**Negative permittivity of a stripe-domain film with mobile walls**

**Model and conventions**

A uniaxial ferroelectric film of thickness t lies between two dead layers, each of thickness d, and these are covered by metal electrodes. The z axis is the film normal and the polar axis. The film is split into stripes with vertical walls, perpendicular to x, and the pattern has period 2w, so that w is the mean domain width.

The frozen polarisation is P(x) = +P₀ in stripes of width w(1 + m) and −P₀ in stripes of width w(1 − m). Its lateral mean, the net polarisation, is

Pm = m P₀, with −1 < m < 1.

All other dielectric response of the film is linear, with relative permittivities εx and εz that are the same in both kinds of domain. The dead layers are linear and isotropic with relative permittivity εd. Free charge resides on the electrodes alone. The walls have energy γ per area, stay straight, and are mobile: no pinning force acts on them.

Let E be the mean field along z in the film and D the mean displacement. Then

D = ε₀εz E + Pm,  εf = D/(ε₀E),  (1)

where εf is the small-signal permittivity of the film about Pm = 0. The aim is to show that

E = −4 ln2 w Pm/(π ε₀ εS t),  εS = εd + √(εx εz),  (2)

εf = εz − π εS t/(4 ln2 w),  (3)

with w proportional to √t. The premises on lengths are w ≪ d and w√(εz/εx) ≪ t. They let the stray field of each film surface die out before it reaches the electrode or the opposite surface.

**First derivation: expansion of the stray-field energy**

*Step 1. Harmonics of the surface charge.* The frozen polarisation ends at the top surface in a charge density P(x) and at the bottom surface in −P(x). With x = 0 at the centre of a positive stripe,

P(x) = Pm + Σ aₙ cos(kₙx),  kₙ = nπ/w,  n = 1, 2, 3, …

aₙ = (4P₀/nπ) sin[nπ(1 + m)/2].  (4)

*Step 2. Potential of one harmonic.* Inside the film the potential obeys εx ∂²φ/∂x² + εz ∂²φ/∂z² = 0. A harmonic of wave number k therefore decays with distance s from the surface as exp[−ks√(εx/εz)]. In the dead layer it decays as exp(−ks). The displacements leaving the surface on the two sides are ε₀√(εxεz) kφ and ε₀εd kφ, and Gauss's law sets their sum equal to the charge. At the top surface

φₙ = aₙ/(ε₀ εS kₙ).  (5)

This is where εS comes from. For finite thicknesses, the potential vanishes at the electrode and is odd about the midplane of the film. Hyperbolic sines then replace the exponentials, and εS in (5) becomes

εd coth(kₙd) + √(εxεz) coth[kₙt√(εx/εz)/2].  (6)

Both hyperbolic cotangents tend to 1 under the stated premises on lengths.

*Step 3. Energy.* The stray-field energy per film area is half the mean of charge times potential, summed over two surfaces. Since the mean of cos² is 1/2,

U = Σ aₙ²/(2ε₀εS kₙ) = [8P₀²w/(π³ε₀εS)] S(m),

S(m) = Σ sin²[nπ(1 + m)/2]/n³.  (7)

*Step 4. Expansion in the net polarisation.* Write sin² through the cosine of the double angle and differentiate twice:

S″(m) = (π²/2) Σ (−1)ⁿ cos(nπm)/n = −(π²/2) ln[2 cos(πm/2)].

S is even in m, and S(0) = Σ 1/n³ over odd n, which is 7ζ(3)/8. Hence

S(m) = 7ζ(3)/8 − (π²/4) ln2 m² + O(m⁴),

U = 7ζ(3)P₀²w/(π³ε₀εS) − 2 ln2 w Pm²/(π ε₀ εS) + O(Pm⁴).  (8)

The stray energy falls as the net polarisation grows. This negative curvature is the source of the negative permittivity.

*Step 5. Mean field.* Hold the electrode charge, and so D, fixed. Lateral means and harmonics are orthogonal, so the energy per area is

F = γt/w + U + t(D − Pm)²/(2ε₀εz) + dD²/(ε₀εd).  (9)

Free walls adjust Pm until ∂F/∂Pm = 0. Because (D − Pm)/(ε₀εz) = E by (1), this condition reads

E t = ∂U/∂Pm = −4 ln2 w Pm/(π ε₀ εS),

which is (2). If w also relaxes, the symmetry between Pm and −Pm makes its change second order in Pm, and the linear law is unaffected. Dividing (1) by ε₀E gives εf = εz + Pm/(ε₀E), which is (3).

*Step 6. Domain width.* At D = Pm = 0 the energy (9) is γt/w plus the first term of (8). Its minimum over w lies at

w² = ℓt,  ℓ = π³ε₀εSγ/(7ζ(3)P₀²).  (10)

Thus w grows as √t, and so does t/w:

εf = εz − [π εS/(4 ln2)] √(t/ℓ).

**Second derivation: force balance on a wall**

This route works with the local potential at a wall in real space. It uses no Fourier series and no expansion of an energy.

*Step 1. Equilibrium of a mobile wall.* Shift one wall by δx so that a positive stripe widens. At each depth the polarisation in the swept strip changes by 2P₀. At fixed free charge, the field does work 2P₀ δx ∫Ez dz per unit length of wall, with the integral taken through the film at the wall. The wall keeps its area, and the linear response is the same on both sides, so no other work enters. A mobile wall is at rest when

∫Ez dz = 0 at the wall.  (11)

Split the field into its lateral mean E and the stray field. Let φs be the stray potential at the top end of the wall. The bottom surface carries the opposite charge, so the stray potential there is −φs. The stray field contributes −2φs to the integral, and (11) becomes

E t = 2φs.  (12)

*Step 2. Potential of a line charge and of its periodic array.* Put a line charge λ on the top surface. Use ζ = s in the dead layer and ζ = s√(εx/εz) in the film, where s is the distance from the surface. The potential −[λ/(πε₀εS)] ln√(x² + ζ²) satisfies the field equation on both sides and is continuous at the surface. It sends fluxes λεd/εS and λ√(εxεz)/εS into the two half-spaces, and these add up to λ.

For line charges repeated with period 2w, together with a uniform surface charge −λ/(2w) that neutralises them, the potential is −[λ/(πε₀εS)] Λ with

Λ = ½ ln{2[cosh(πζ/w) − cos(πx/w)]} − πζ/(2w).

This function satisfies the field equation away from the surface, has the logarithmic singularity of a line charge at each line, and vanishes at large ζ. The last term supplies the neutralising charge. On the surface

Λ = ln|2 sin(πx/2w)|.  (13)

*Step 3. Potential at the wall.* The surface charge is a uniform −P₀ plus 2P₀ on the positive stripes. Uniform parts belong to the lateral mean and give no stray potential. Only the stripes of charge 2P₀ and width w(1 + m) remain, and the wall is at their edge. Integrating (13) from the edge across the stripe, with θ = πu/(2w) for the distance u from the edge,

φs = −[4P₀w/(π²ε₀εS)] ∫ ln(2 sin θ) dθ, from θ = 0 to π(1 + m)/2.

The integral from 0 to π/2 is zero. The remainder, after a shift of θ by π/2, gives

φs = −[4P₀w/(π²ε₀εS)] L(πm/2),

L(y) = ∫ ln(2 cos θ) dθ, from 0 to y.  (14)

*Step 4. Mean field and permittivity.* For small m, L(πm/2) = (πm/2) ln2 to first order. With P₀m = Pm,

φs = −2 ln2 w Pm/(π ε₀ εS),

and (12) gives (2). Definition (1) then gives (3). The factor ln2 is here the logarithm of 2 sin θ at θ = π/2, halfway along the period, where the far edge of the stripe lies when m = 0.

*Step 5. Domain width.* The stray energy at m = 0 follows from the work of moving walls. When m increases by dm at fixed w, the charge moved onto the wall positions of both surfaces changes the stray energy per area by 2φsP₀ dm. At m = 1 the film is a single domain and has no stray energy. Therefore

U(0) = −2P₀ ∫φs dm, from 0 to 1,

= [16P₀²w/(π³ε₀εS)] ∫L(y) dy, from 0 to π/2.

Integration by parts turns the last integral into ∫u ln(2 sin u) du over the same range, which equals 7ζ(3)/16. So U(0) = 7ζ(3)P₀²w/(π³ε₀εS). There is one wall per length w, with wall energy γt/w per film area. Minimising the sum U(0) + γt/w over w gives (10), and w is proportional to √t.

**Sign and stability**

Since εS > √(εxεz), the subtracted term in (3), divided by εz, exceeds [π/(4 ln2)](t/w)√(εx/εz). This is large under the premise w√(εz/εx) ≪ t, so εf is negative.

At fixed D, the second derivative of (9) with respect to Pm is t/(ε₀εz) − 4 ln2 w/(πε₀εS). It is positive precisely when (3) is negative. The negative-permittivity state is then stable at fixed charge against a change of net polarisation.

With the electrodes shorted, D is free as well. Minimising (9) over Pm leaves the D-dependent energy

½D²[t/(ε₀εf) + 2d/(ε₀εd)].

The bracket must be positive for stability against a change of D. It is also the inverse capacitance per area of the stack. A stable stack with εf < 0 therefore has a larger capacitance than its two dead layers in series.

**Numbers for a model BaTiO₃ film**

The compiled lattice constants of tetragonal BaTiO₃ at 300 K are a = 3.994 Å and c = 4.034 Å (Wikipedia). They set the scale of a model film with N cells along z, so that t = Nc. The remaining parameters are assumed: εx = 200, εz = 50, εd = 50, P₀ = 0.25 C/m², γ = 0.01 J/m² and d = 20 nm. They give εS = 150 and ℓ = 0.783 nm.

| N | t (nm) | w (nm) | w/a | εf |
|---|---|---|---|---|
| 100 | 40.3 | 5.62 | 14.1 | −1170 |
| 200 | 80.7 | 7.95 | 19.9 | −1680 |
| 400 | 161 | 11.2 | 28.1 | −2390 |

From the first row to the last, t grows fourfold, while w and εf − εz double.

The plot below shows the mean field E against m = Pm/P₀ for the film with N = 100, with w held at 5.62 nm, from the full wall condition, (12) with (14), and from the linear law (2). The two agree around m = 0, where the slope is negative. At larger net polarisation of either sign the full field is weaker than the linear law gives, and it turns back to zero at m = ±1.

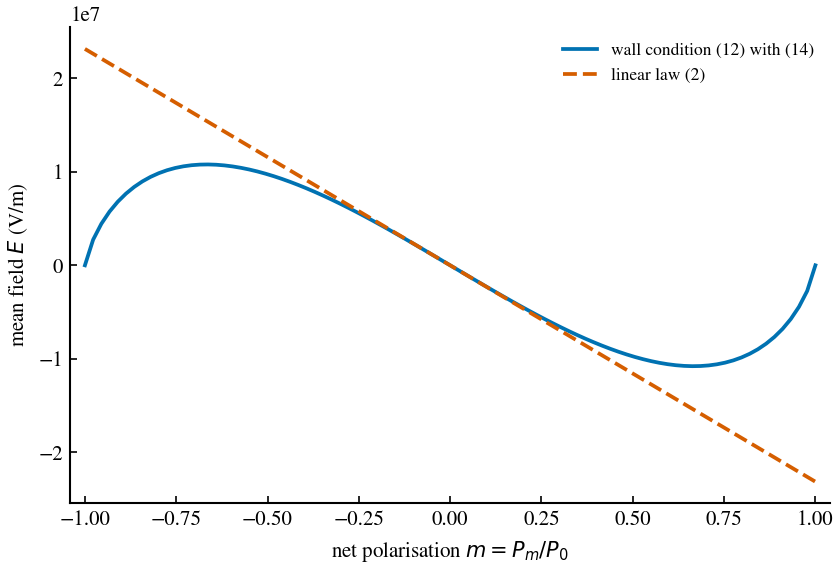

In the thinnest film, a net polarisation Pm = 0.02 P₀ comes with a mean field E = −4.63 × 10⁵ V/m, directed against Pm. The stack containing this film satisfies the stability condition for shorted electrodes, and its capacitance is 1.05 times that of the dead layers alone. For the thickest film, using (6) in place of εS for each harmonic changes the linear coefficient in (2) by a relative amount of 1 × 10⁻⁵.

**What each route assumes**

Both routes assume:

- a frozen polarisation of fixed magnitude P₀ and a linear background response that is equal in all domains;
- straight, vertical, unpinned walls in a periodic pattern;
- w ≪ d and w√(εz/εx) ≪ t, so that the stray fields of the two surfaces are independent and do not reach the electrodes;
- small Pm for the linear law (2), and a wall energy γ independent of w for the √t law.

The first route assumes that the film minimises its total energy at fixed electrode charge. It needs the whole stray-field energy as a function of Pm, and takes the field from its slope.

The second route assumes mechanical equilibrium of each wall. For the field law it needs the potential at the wall alone, with w as a given length. It calls on the energy minimum when w itself is determined.